## Overfill bump height limited by catalyst deactivation

An adsorbed catalyst covers a fraction $\theta$ of the surface sites, and the metal grows along its normal at speed

$$V=v_0+v_1\theta ,\qquad v_0>0,\quad v_1>0 .$$

The catalyst stays on the moving surface except for a first-order loss at constant rate $L>0$. Lost catalyst is not replaced from the electrolyte, the site density is constant, and there is no transport along the surface. Subscripts $b$ and $f$ denote the metal above the filled feature and the surrounding field.

### Problem 1: Coverage on a curved and on a flat surface

A cylindrical metal surface of radius $r(t)$ encloses electrolyte, so growth reduces $r$. Derive the equation for $\theta$, solve it in terms of $r(t)$, and obtain the equation for a flat surface.

**Solution.** Take an element that subtends a fixed angle $\varphi$. Per unit length of the cylinder its area is $r\varphi$, and the amount of catalyst on it is proportional to $r\varphi\theta$. This amount changes through loss alone:

$$\frac{d}{dt}(r\theta)=-L\,r\theta .$$

Since $dr/dt=-V$, expanding the left side and dividing by $r$ gives

$$\frac{d\theta}{dt}=\left(\frac{V}{r}-L\right)\theta .$$

Integrating the balance for $r\theta$ gives

$$\theta(t)=\theta(0)\,\frac{r(0)}{r(t)}\,e^{-Lt}.$$

The solution holds as long as it gives $\theta\le 1$. The factor $r(0)/r(t)>1$ is the enrichment caused by the shrinking area. A flat surface has $1/r=0$, hence

$$\frac{d\theta}{dt}=-L\theta ,\qquad \theta(t)=\theta(0)\,e^{-Lt}.$$

A concave surface and a flat field that start with equal nonzero coverage and have the same $L$ therefore acquire different coverages. The concave one carries more catalyst per unit area.

### Problem 2: Height gained after flattening

At $t=0$ the top of the filled feature and the field have both become locally flat. Their coverages are $\theta_b$ and $\theta_f$, with $q=\theta_b-\theta_f>0$. Find the height difference $\Delta(t)$ that is added after this moment.

**Solution.** Both regions obey the flat-surface equation of Problem 1, so their coverage difference is $q\,e^{-Lt}$. The difference of their growth speeds is

$$V_b-V_f=v_1q\,e^{-Lt},$$

because $v_0$ cancels. Integration from $0$ to $t$ gives

$$\Delta(t)=v_1q\,G(L,t),\qquad G(L,t)=\int_0^t e^{-L\tau}\,d\tau=\frac{1-e^{-Lt}}{L}.$$

If the feature already stands higher than the field by $\Delta_0$ at $t=0$, the total height difference is $\Delta_0+\Delta(t)$.

### Problem 3: The final bump and the bump at a chosen stop

(a) Find the limit of $\Delta(t)$ at long times.

(b) Plating stops when the field has gained a thickness $s$ since $t=0$. Find the stopping time $t_s$ and the added bump height.

**Solution.** (a) As $t\to\infty$ the exponential vanishes, and

$$\boxed{\Delta_\infty=\frac{v_1q}{L}}$$

The difference of growth speeds is positive at every finite time, so $\Delta(t)$ rises steadily and stays below $\Delta_\infty$. The limit is the initial difference of growth speeds, $v_1q$, multiplied by the catalyst lifetime $1/L$.

(b) The field thickness is the integral of $V_f$:

$$s=v_0t_s+v_1\theta_f\,\frac{1-e^{-Lt_s}}{L}.$$

Define the dimensionless quantities

$$x=Lt_s,\qquad a=\frac{v_1\theta_f}{v_0},\qquad b=\frac{Ls}{v_0}.$$

The condition becomes $b=x+a(1-e^{-x})$, or

$$x-(b-a)=a\,e^{-x}.$$

Multiplication by $e^{x-(b-a)}$ gives

$$\bigl[x-(b-a)\bigr]e^{x-(b-a)}=a\,e^{a-b}.$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. For $z\ge0$ its principal branch is the one real solution, so

$$x=b-a+W\!\left(a\,e^{a-b}\right),\qquad t_s=\frac{x}{L},\qquad \Delta(t_s)=\Delta_\infty\left(1-e^{-x}\right).$$

Thus $v_0$ does not enter the final bump height, but it does enter the height at a prescribed field thickness.

### Problem 4: Deactivation by a leveller

Without a leveller the catalyst is lost at rate $L_0$. A leveller opens a second, independent first-order loss channel of rate $L_\ell$. It leaves $v_0$, $v_1$ and the coverages at $t=0$ unchanged.

(a) Which $L_\ell$ keeps the added bump at or below a height $H$ for every stopping time?

(b) Show that, for $\theta_f>0$, a larger total loss rate lowers the bump even when plating is continued to the same field thickness $s$.

**Solution.** (a) Independent first-order losses add, so $L=L_0+L_\ell$. Since $\Delta(t)$ approaches $\Delta_\infty$ from below, the requirement is $\Delta_\infty\le H$:

$$\frac{v_1q}{L_0+L_\ell}\le H
\quad\Longleftrightarrow\quad
L_\ell\ge\frac{v_1q}{H}-L_0 .$$

If the right side is negative or zero, no leveller is needed.

(b) At fixed time $t>0$,

$$\frac{\partial G}{\partial L}=-\int_0^t\tau e^{-L\tau}\,d\tau<0 .$$

A larger $L$ therefore reduces the field thickness $v_0t+v_1\theta_fG$ reached by a given time. This thickness increases with time, so a longer time $t_s$ is needed to reach the same $s$. Eliminating $G$ between

$$s=v_0t_s+v_1\theta_fG\qquad\text{and}\qquad \Delta(t_s)=v_1qG$$

gives

$$\Delta(t_s)=\frac{q}{\theta_f}\,(s-v_0t_s).$$

As $L$ increases at fixed $s$, $t_s$ increases and $\Delta(t_s)$ falls. The bump is lowered at the cost of a longer plating time.

### Problem 5: Silver overfill with gradual loss of selenium catalyst

A model silver deposit grows over a filled trench with an adsorbed selenium catalyst. The following parameters are assumed:

- growth speed without catalyst, $v_0=$ 0.5 nm/s;
- catalytic coefficient, $v_1=$ 4 nm/s;
- coverages at the moment of flattening, $\theta_b=$ 0.8 and $\theta_f=$ 0.2;
- selenium loss rate without leveller, $L_0=$ 0.005 s⁻¹.

At $t=0$ the feature and the field are level, so $\Delta_0=0$. Plating stops after the field has gained $s=$ 200 nm.

(a) Find the final bump height and the height at the stop without leveller.

(b) Find the smallest leveller contribution that keeps the bump at or below $H=$ 100 nm for every stopping time, and the bump at the prescribed stop with this contribution.

**Solution.** (a) The coverage difference is $q=$ 0.600. The long-time limit is

$$\Delta_\infty=\frac{v_1q}{L_0},$$

which equals 480 nm. For the stop, Problem 3 gives $a=$ 1.60, $b=$ 2 and $x=$ 0.993. The plating time is 199 s, and the bump height is 302 nm. This is 62.9 % of the limit. The bump would continue to grow if plating went on, because the coverage difference $q\,e^{-L_0t}$ is still positive.

(b) The smallest sufficient total loss rate is $v_1q/H=$ 0.0240 s⁻¹. The leveller must supply the part that selenium loss without leveller does not provide:

$$L_\ell=\frac{v_1q}{H}-L_0,$$

which equals 0.0190 s⁻¹. Repeating the stopping calculation with the total rate gives the last column of the table.

| Quantity | Without leveller | With leveller |
|---|---:|---:|
| Total loss rate (s⁻¹) | 0.005 | 0.0240 |
| Final bump height (nm) | 480 | 100 |
| Time to the stop (s) | 199 | 333 |
| Bump height at the stop (nm) | 302.15 | 99.97 |

The leveller lowers the bump at equal field thickness and lengthens the plating time, as derived in Problem 4. These heights are results of the model with its assumed parameters. They rest on locally flat surfaces, a growth speed linear in coverage, and first-order selenium loss without readsorption.

The bump height at the stop stays far below the final height $\Delta_\infty$ when catalyst loss is slow, and the two curves merge when loss is fast. Both are plotted against the total loss rate $L$ for $v_0=$ 0.5 nm/s, $v_1=$ 4 nm/s, $\theta_b=$ 0.8 and $\theta_f=$ 0.2, with the stop fixed at a field thickness gain of $s=$ 200 nm. The horizontal line marks the permitted height $H=$ 100 nm, which $\Delta_\infty$ meets at $L=$ 0.0240 s⁻¹.

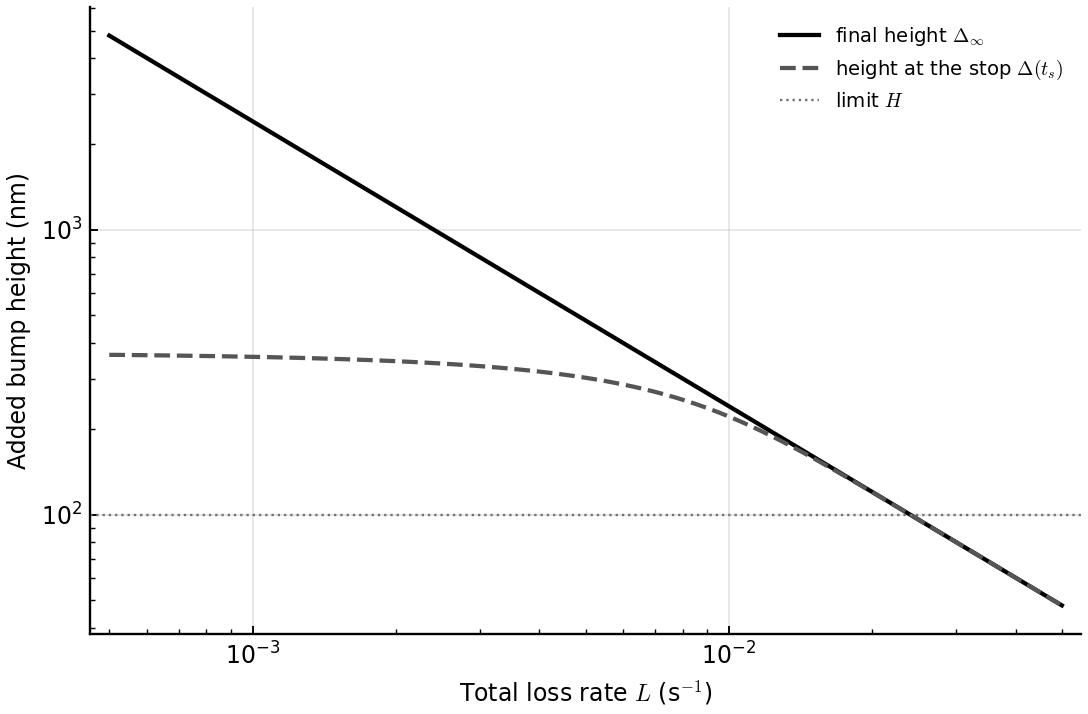

